# Minimum-loss radius ratio of a coaxial via

## The statement and its conventions

**What is held fixed.** A coaxial via has a core of radius $a$ inside a shield of inner radius $b$ and thickness $d$. The shield, the frequency and the materials are fixed, and $x=b/a>1$ is varied through $a$. Let $R_a$ and $R_b$ be the surface resistances of core and shield, and $k=R_b/R_a$. In the strong skin-effect regime the conductor loss is least at the root $x_*$ of

$$\ln x=1+\frac{k}{x}.\tag{1}$$

**What "loss" means.** Fields are peak-value phasors proportional to $e^{i\omega t-\gamma z}$, with $\gamma=\alpha+i\beta$. The quantity minimised is the amplitude attenuation $\alpha$ of a single travelling wave. The filling is linear, isotropic and homogeneous, with real permittivity $\varepsilon$, and all media have permeability $\mu_0$. Write $\eta=\sqrt{\mu_0/\varepsilon}$ and $\beta_0=\omega\sqrt{\mu_0\varepsilon}$.

**Where the surface resistance comes from.** Treat each wall as a flat half-space of conductivity $\sigma$, and drop its displacement current. The tangential field at depth $s$ obeys $d^2E/ds^2=i\omega\mu_0\sigma E$, whose decaying solution is

$$E=E_0e^{-(1+i)s/\delta},\qquad \delta=\sqrt{\frac{2}{\omega\mu_0\sigma}}.$$

The current per unit width is $K=\int_0^\infty\sigma E\,ds=\sigma\delta E_0/(1+i)$. Hence

$$E_0=Z_sK,\qquad Z_s=(1+i)R_s,\qquad R_s=\frac{1}{\sigma\delta}.\tag{2}$$

The mean heat per unit area is $\int_0^\infty\tfrac12\sigma|E|^2ds=\tfrac12R_s|K|^2$. Subscripts $a$ and $b$ mark the values for core and shield. Since $R_s=\sqrt{\omega\mu_0/2\sigma}$, the ratio $k=\sqrt{\sigma_a/\sigma_b}$ contains no frequency.

## First route: power balance and a derivative

**The fields are borrowed from the lossless line.** Between perfect walls the wave is transverse electromagnetic (TEM). For a core current $I$, Ampère's law and the two curl equations give $\gamma=i\beta_0$ and

$$H_\varphi=\frac{I}{2\pi r},\qquad E_r=\eta H_\varphi.$$

**The logarithm comes from the power carried.** Integrating the mean Poynting flux over the annulus gives

$$P=\int_a^b\tfrac12\eta|H_\varphi|^2\,2\pi r\,dr=\frac{\eta|I|^2}{4\pi}\ln x.$$

**The inverse radii come from current crowding.** The same current runs along the core and returns on the shield, so $|K|=|I|/2\pi a$ on one and $|I|/2\pi b$ on the other. Multiplying $\tfrac12R_s|K|^2$ by each circumference gives the heat per unit length,

$$p=\frac{|I|^2}{4\pi}\left(\frac{R_a}{a}+\frac{R_b}{b}\right).$$

**The factor 2 converts power to amplitude.** Energy conservation requires $-dP/dz=p$, and $P$ falls as $e^{-2\alpha z}$. Thus $\alpha=p/2P$, and with $a=b/x$,

$$\alpha=\frac{R_a}{2\eta b}\,f(x),\qquad f(x)=\frac{x+k}{\ln x}.\tag{3}$$

**The stationary point is a minimum, and there is just one.** Differentiation gives

$$f'(x)=\frac{\ln x-1-k/x}{(\ln x)^2}.$$

The numerator has the positive derivative $1/x+k/x^2$, and it rises from $-1-k$ at $x=1$ to infinity. It therefore crosses zero once, from below. So $f$ falls up to that point and rises beyond it, and the crossing is equation (1).

## Second route: an eigenvalue and an inequality

**The axial field is kept from the start.** Seek an axially symmetric mode with components $E_r$, $E_z$ and $H_\varphi$. Maxwell's equations in the filling read

$$\gamma H_\varphi=i\omega\varepsilon E_r,\qquad \frac1r\frac{d(rH_\varphi)}{dr}=i\omega\varepsilon E_z,\qquad \gamma E_r+\frac{dE_z}{dr}=i\omega\mu_0H_\varphi.$$

Put $u=rH_\varphi$ and let a prime denote $d/dr$. Eliminating both electric components leaves

$$\left(\frac{u'}{r}\right)'=-h^2\,\frac{u}{r},\qquad h^2=\gamma^2+\beta_0^2.\tag{4}$$

**The two wall conditions have opposite signs.** The wall current along $+z$ is $H_\varphi(a)$ on the core and $-H_\varphi(b)$ on the shield, because the two surfaces face opposite ways. Equation (2) then gives $E_z(a)=Z_aH_\varphi(a)$ and $E_z(b)=-Z_bH_\varphi(b)$, or

$$u'(a)=i\omega\varepsilon Z_a\,u(a),\qquad u'(b)=-i\omega\varepsilon Z_b\,u(b).\tag{5}$$

Equations (4) and (5) form an eigenvalue problem for $h^2$.

**One integration isolates the eigenvalue.** Integrate (4) from $a$ to $b$ and insert (5):

$$h^2\int_a^b\frac{u}{r}\,dr=i\omega\varepsilon\left[\frac{Z_a\,u(a)}{a}+\frac{Z_b\,u(b)}{b}\right].$$

For perfect walls, $h=0$ with constant $u$ is a solution. On the branch that grows from it, both $h^2$ and the bracket are of first order in the wall impedances. To that order $u$ may be replaced by its constant value on both sides, so

$$h^2=\frac{i\omega\varepsilon}{\ln x}\left(\frac{Z_a}{a}+\frac{Z_b}{b}\right).\tag{6}$$

**The forward wave fixes the square root.** Take $\gamma=i\beta_0\sqrt{1-h^2/\beta_0^2}\approx i\beta_0-ih^2/2\beta_0$. With $\omega\varepsilon/\beta_0=1/\eta$ this becomes

$$\gamma=i\beta_0+(1+i)\,\frac{R_a}{2\eta b}\,\frac{x+k}{\ln x}.\tag{7}$$

The real part reproduces (3) without a power balance. The imaginary part shows that the walls also raise the phase constant, by $\beta-\beta_0=\alpha$.

**The minimum needs no derivative.** For $y>0$ the inequality $\ln y\le y-1$ holds, and it is strict unless $y=1$. Put $y=x/m$, with any $m>0$, and rearrange:

$$m\ln x\le x+m(\ln m-1).$$

Choose $m$ so that $m(\ln m-1)=k$. For $m>e$ both factors are positive and increasing, and their product runs from zero to infinity, so each $k>0$ fixes one such $m$. Division by $\ln x>0$ gives

$$\frac{x+k}{\ln x}\ge m,$$

with equality at $x=m$ and nowhere else. The condition on $m$ is equation (1), so $m=x_*$. The argument supplies the least value together with its position:

$$f(x_*)=x_*,\qquad \alpha_{\min}=\frac{R_a\,x_*}{2\eta b}.\tag{8}$$

Equation (8) puts the minimum of $f$ on the line $f=x$, whatever the value of $k$. The plot shows $f=2\eta b\alpha/R_a$ against $x$, with the shield, frequency and materials fixed along each curve: for $k=1/4$, $1$ and $4$ the line meets the curves at their lowest points, $x_*$ = 2.96, 3.59 and 5.57. Each minimum is broad, and the loss rises more steeply towards a thick core (small $x$) than towards a thin one.

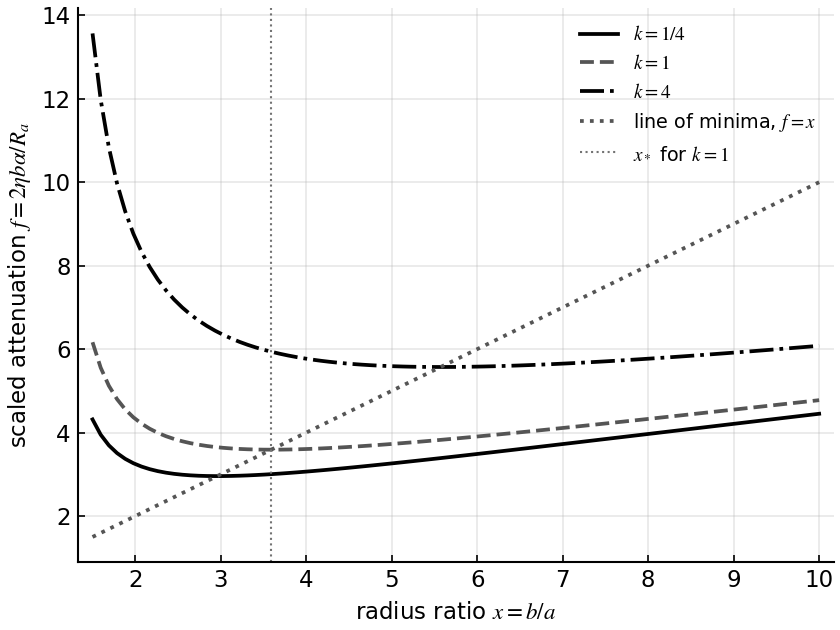

## What each route assumes

**Both routes** take a straight, concentric line that is uniform along $z$, so they describe propagation along the via and contain no pads or end reflections. Both take $\varepsilon$ to be constant across the gap. Both rest on (2), which presumes smooth, homogeneous walls obeying a local Ohm's law, with $\sigma\gg\omega\varepsilon$. Treating the walls as flat half-spaces presumes $\delta_a\ll a$ and $\delta_b\ll b,d$. This is the meaning of "strong skin effect" here, and it is the premise that removes the silicon outside the shield from the problem.

**The first route** assumes that the lossy wave keeps the transverse fields of the lossless one, so that $P$ and $p$ can both be computed from them. It uses energy conservation and the real part of $Z_s$. It takes the smallness of the field distortion as a premise and does not compute it.

**The second route** assumes that the mode is the axially symmetric one that reduces to the TEM wave, and it makes two expansions. Expanding the square root requires

$$q_1=\frac{|h|^2}{\beta_0^2}=2\sqrt2\,\frac{\alpha}{\beta_0}\ll1.$$

Replacing $u$ by a constant requires a second condition. To first order, (4) makes $u'/r$ linear in $\ln r$, so its modulus is at most the larger of its two wall values. Because $Z_a$ and $Z_b$ have the same phase, (5) and (6) then give $|u'/u|\le r|h|^2\ln x$. The fractional change of $u$ across the gap is thus bounded by $q_2$, and it suffices that

$$q_2=\tfrac12|h|^2b^2\ln x\ll1.$$

These two conditions give quantitative form to the first route's premise. The comparison of radius ratios holds among those that meet them and the skin-depth conditions.

## Reading the result

**The root has a closed form.** With $w=\ln x_*-1$, equation (1) becomes $we^w=k/e$. In terms of the principal branch $W$ of the Lambert function,

$$x_*=\exp\left[1+W(k/e)\right].$$

For equal surface resistances $x_*$ = 3.59. The root tends to $e$ as $k\to0$ and increases with $k$. The core's share of the heat is $x/(x+k)$, which at the optimum equals $1/\ln x_*$.

| $k$ | $x_*$ | Core's share of the heat (%) |
|---|---|---|
| 1/4 | 2.96 | 92.2 |
| 1/2 | 3.18 | 86.4 |
| 1 | 3.59 | 78.2 |
| 2 | 4.32 | 68.4 |
| 4 | 5.57 | 58.2 |

**"Any filling" means any homogeneous filling.** The permittivity enters (3) through the prefactor $1/\eta$, so it scales the loss and leaves $x_*$ unchanged. The characteristic impedance of the lossless line, $Z_c=I^{-1}\int_a^bE_r\,dr=(\eta/2\pi)\ln x$, does depend on the filling.

**A small dielectric loss does not move the optimum.** Replace $\varepsilon$ by $\varepsilon(1-i\tau)$, with loss tangent $\tau\ll1$. Then $\gamma^2=-\beta_0^2(1-i\tau)+h^2$. To first order in $\tau$ and the wall impedances together, (7) gains the real term $\alpha_d=\beta_0\tau/2$, which contains no $x$.

**Fixing the shield is essential.** At fixed core radius, (3) reads $\alpha=(R_a/2\eta a)(1+k/x)/\ln x$. This decreases steadily with $x$ and has no minimum.

**Missing the optimum costs at second order.** Equation (1) gives $f''(x_*)=1/(x_*\ln x_*)$, so near the minimum

$$\frac{\alpha}{\alpha_{\min}}\approx1+\frac{1}{2\ln x_*}\left(\frac{x-x_*}{x_*}\right)^2.$$

For $k=1$, the full expression (3) exceeds its minimum by 20.5 % at $x=2$, by 1.4 % at $x=3$ and by 3.8 % at $x=5$.

## A copper and silicon dioxide via at 40 GHz

**The parameters are those of a model.** Represent the copper of both conductors by an assumed conductivity of 5 × 10⁷ S/m, so that $k=1$. Represent the oxide by an assumed relative permittivity of 4 and an assumed loss tangent of 0.001. The assumed dimensions are $b$ = 20 µm, $d$ = 4 µm and a length $\ell$ = 100 µm. The following results belong to this model.

**The optimum follows from (2) and (8).** The skin depth is 0.356 µm, the surface resistance is 0.0562 Ω, and $\eta$ = 188 Ω. The best core radius is $a=b/x_*$ = 5.57 µm, for which $Z_c$ = 38.3 Ω. The conductor attenuation is $\alpha_{\min}$ = 26.8 Np/m, and the dielectric adds 0.838 Np/m. Over the length of the via the conductor loss is $20\,\alpha_{\min}\ell/\ln10$ = 0.0233 dB.

**The small parameters can be checked at that radius.** They are $\delta/a$ = 0.064, $\delta/d$ = 0.089, $q_1$ = 0.045 and $q_2$ = 3.2 × 10⁻⁵, each below one tenth.